# How the anisotropy of a square Co monolayer responds to its d levels

The anisotropy energy $K=E_x-E_z$ compares magnetization in the film plane ($x$) with magnetization along the film normal ($z$). With this sign, $K>0$ means a perpendicular easy axis. Here $K$ is the spin-orbit part per atom. The magnetostatic energy is a separate contribution and is not included.

**Question.** A model of a free-standing square Co monolayer has a known $K$. What happens to its sign and size if

1. the exchange splitting grows,
2. the $x^2-y^2$ level rises,
3. the $z^2$ level falls,
4. one electron per atom is added, or
5. one electron per atom is removed?

## The formula behind the predictions

Take spin-orbit coupling as $V=\xi\,\mathbf L\cdot\mathbf S$, with $\mathbf L$ and $\mathbf S$ in units of $\hbar$ and $\xi$ an energy. The premises are:

- The unperturbed orbitals are real, and each state has a definite spin along the magnetization direction $\mathbf n$.
- The total energy is the sum of the occupied one-electron energies. Level positions and exchange splitting do not depend on $\mathbf n$.
- Gaps separate occupied from empty states, and $V$ is treated to second order.

For real orbitals the elements of $\mathbf L$ are imaginary, so $\langle o|\mathbf L|u\rangle=i\,\mathbf l$ with a real vector $\mathbf l$. Diagonal elements vanish, and with them the first-order energy. In second order, pairs of two occupied states cancel, which leaves

$$E^{(2)}(\mathbf n)=-\sum_{o,u}\frac{|\langle o|V|u\rangle|^2}{E_u-E_o}.$$

The spin part of the matrix element has two cases:

- **Equal spins:** $\mathbf S$ contributes $\pm\mathbf n/2$, so $|\langle o|V|u\rangle|^2=\frac{\xi^2}{4}(\mathbf l\cdot\mathbf n)^2$.
- **Opposite spins:** $\mathbf S$ contributes the two directions perpendicular to $\mathbf n$, so $|\langle o|V|u\rangle|^2=\frac{\xi^2}{4}\left[l^2-(\mathbf l\cdot\mathbf n)^2\right]$.

The term $l^2$ does not depend on direction. Subtracting $E^{(2)}(z)$ from $E^{(2)}(x)$ gives

$$K=\frac{\xi^2}{4}\sum_{o,u}s_{ou}\,\frac{|\langle o|L_z|u\rangle|^2-|\langle o|L_x|u\rangle|^2}{E_u-E_o},$$

where $s_{ou}=+1$ for equal spins and $-1$ for opposite spins. An equal-spin pair coupled by $L_z$ favours the normal, and one coupled by $L_x$ favours the plane. A spin flip reverses both rules.

## The model monolayer

Each d band is replaced by a flat level, so the sum can be done on one atom. Square symmetry keeps $xz$ and $yz$ degenerate. All energies below are assumed model parameters, measured from the minority-spin $xz,yz$ level.

| Minority level | Energy (eV) | Occupation |
|---|---|---|
| $xz,\,yz$ | 0 | full |
| $xy$ | 0.4 | full |
| $z^2$ | 1.0 | empty |
| $x^2-y^2$ | 1.2 | empty |

Each majority level lies below its minority partner by an assumed exchange splitting $\Delta=$ 1.5 eV. All five majority levels are full, so the atom has eight d electrons. The assumed spin-orbit parameter is $\xi=$ 70 meV.

The nonzero squared elements needed are:

| Operator | Orbital pair | Squared element |
|---|---|---|
| $L_z$ | $xy$ and $x^2-y^2$ | 4 |
| $L_z$ | $xz$ and $yz$ | 1 |
| $L_x$ | $yz$ and $z^2$ | 3 |
| $L_x$ | $yz$ and $x^2-y^2$ | 1 |
| $L_x$ | $xz$ and $xy$ | 1 |

Define three minority gaps:

- $A=E_{x^2-y^2}-E_{xy}=$ 0.800 eV
- $B=E_{z^2}-E_{yz}=$ 1 eV
- $C=E_{x^2-y^2}-E_{yz}=$ 1.20 eV

An electron can reach an empty minority orbital from the minority level, across a gap $g$, or from its majority partner, across $g+\Delta$. The second route carries the opposite sign. Together they give the weight

$$w(g)=\frac1g-\frac1{g+\Delta}=\frac{\Delta}{g(g+\Delta)}.$$

The two empty orbitals, $z^2$ and $x^2-y^2$, are not coupled to each other by $L_x$ or $L_z$. No further pairs arise, and

$$K=\frac{\xi^2}{4}\left[4w(A)-3w(B)-w(C)\right].$$

The coefficients add to zero. The anisotropy therefore comes from the *differences* between the gaps: with $A=B=C$ it would vanish. Here $A$ is the smallest gap, and $w$ falls as its gap grows, so $K$ is positive. The value is $K_0=$ 1.22 meV per atom. For an assumed lattice constant of 0.25 nm this is 3.13 mJ/m².

As a comparison, diagonalizing the full ten-state Hamiltonian at the same $\xi$, for both magnetization directions, gives 1.18 meV. The difference from $K_0$ is the contribution of the orders beyond the second.

## Predict first

In each case one item changes and the rest of the model stays fixed.

**1. Exchange splitting up to 2.0 eV.** The majority levels sink, so the spin-flip routes become weaker. They oppose the equal-spin routes, and each weight rises at the rate $dw/d\Delta=1/(g+\Delta)^2$. This rate is largest for the smallest gap, $A$, whose coefficient of $4$ balances the other two together. Hence $K$ rises. The rise has a ceiling: for $\Delta\to\infty$ each $w(g)$ becomes $1/g$, and $K$ tends to 1.43 meV. Even an arbitrarily large splitting can raise $K$ by no more than 16.9 %.

**2. The $x^2-y^2$ level up by 0.2 eV.** Suppose an in-plane strain has this effect in the model. Both $A$ and $C$ grow. The perpendicular term $4w(A)$ shrinks, and so does the in-plane term $w(C)$. The first loss is larger, because its coefficient is larger and $w$ is steeper at the smaller gap. Hence $K$ falls. The slope at the starting point,

$$\frac{dK}{dE_{x^2-y^2}}=\frac{\xi^2}{4}\left[4w'(A)-w'(C)\right],\qquad w'(g)=-\frac1{g^2}+\frac1{(g+\Delta)^2},$$

predicts a change of −1.21 meV. The curve bends upward, since $w''(g)=2/g^3-2/(g+\Delta)^3$ is positive and larger at $A$ than at $C$. The actual loss must be smaller than this estimate.

**3. The $z^2$ level down by 0.4 eV.** This shrinks $B$ alone and strengthens the in-plane term $-3w(B)$. Hence $K$ falls, and it can change sign. Setting $K=0$ requires $w(B_0)=W$ with $W=[4w(A)-w(C)]/3$, which is a quadratic equation with the positive root

$$B_0=-\frac{\Delta}{2}+\sqrt{\frac{\Delta^2}{4}+\frac{\Delta}{W}}.$$

This gives $B_0=$ 0.723 eV, so a downward shift of 0.277 eV cancels the anisotropy. The proposed shift is larger: the easy direction turns into the plane.

**4. One electron added.** It enters the lowest empty level, minority $z^2$. Both routes from $yz$ into $z^2$ are now blocked, so the in-plane term $-3w(B)$ disappears. The newly occupied $z^2$ state has no $L_x$ or $L_z$ coupling to the one remaining empty orbital. Hence $K$ rises by exactly the blocked amount, $\frac{3\xi^2}{4}w(B)=$ 2.21 meV.

**5. One electron removed.** It leaves the highest occupied level, minority $xy$. The equal-spin route from $xy$ to $x^2-y^2$, with its contribution $+4/A$, is lost. The empty $xy$ orbital also opens new routes:

- From minority $xz$, $L_x$ acts with equal spins across the gap $D=E_{xy}-E_{xz}$. With its majority partner this gives $-w(D)$.
- From majority $x^2-y^2$, $L_z$ acts with a spin flip across the gap $\Delta-A$. This gives $-4/(\Delta-A)$.

The majority route from $xy$ to minority $x^2-y^2$ remains and gives $-4/(A+\Delta)$. Altogether

$$K=-\frac{\xi^2}{4}\left[\frac4{\Delta-A}+\frac4{\Delta+A}+3w(B)+w(C)+w(D)\right].$$

Every term favours the plane, so the sign reverses. Since $\Delta-A$ is 0.700 eV, smaller than $A$ itself, the new spin-flip term alone outweighs the lost perpendicular term in magnitude.

## Then calculate

| Change | $K$ (meV per atom) | $K/K_0$ |
|---|---|---|
| None | 1.22 | 1 |
| 1. Larger exchange splitting | 1.29 | 1.05 |
| 2. Higher $x^2-y^2$ level | 0.282 | 0.231 |
| 3. Lower $z^2$ level | −0.948 | −0.775 |
| 4. One electron added | 3.43 | 2.80 |
| 5. One electron removed | −14.3 | −11.7 |

All five signs agree with the predictions. The ratios in the last column do not depend on the assumed $\xi$, because every second-order value is proportional to $\xi^2$.

The sizes also follow the reasoning. In case 1, $K$ grows by 5.28 %, which stays below the ceiling. In case 2 it changes by −0.940 meV, a smaller loss than the slope estimate. Case 3 passes the zero at $B_0$ and ends with an in-plane easy direction.

Raising $x^2-y^2$ and lowering $z^2$ both reduce $K$, but the first curve flattens away from its slope estimate while the second steepens as it passes through zero. The figure shows the second-order $K$ against the size of each shift, with only one level moved at a time and $\Delta=$ 1.5 eV and $\xi=$ 70 meV held fixed.

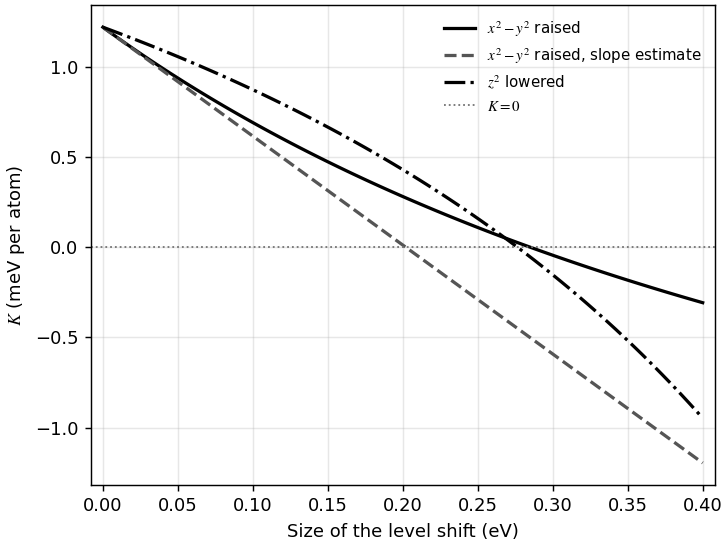

Cases 4 and 5 show why the change in electron number cannot be read as a smooth slope. Adding an electron removes an in-plane term, while removing one deletes a perpendicular term and opens new spin-flip routes. To predict such a change, list the pairs that close and the pairs that open, give each its operator and spin sign, and then divide by its gap.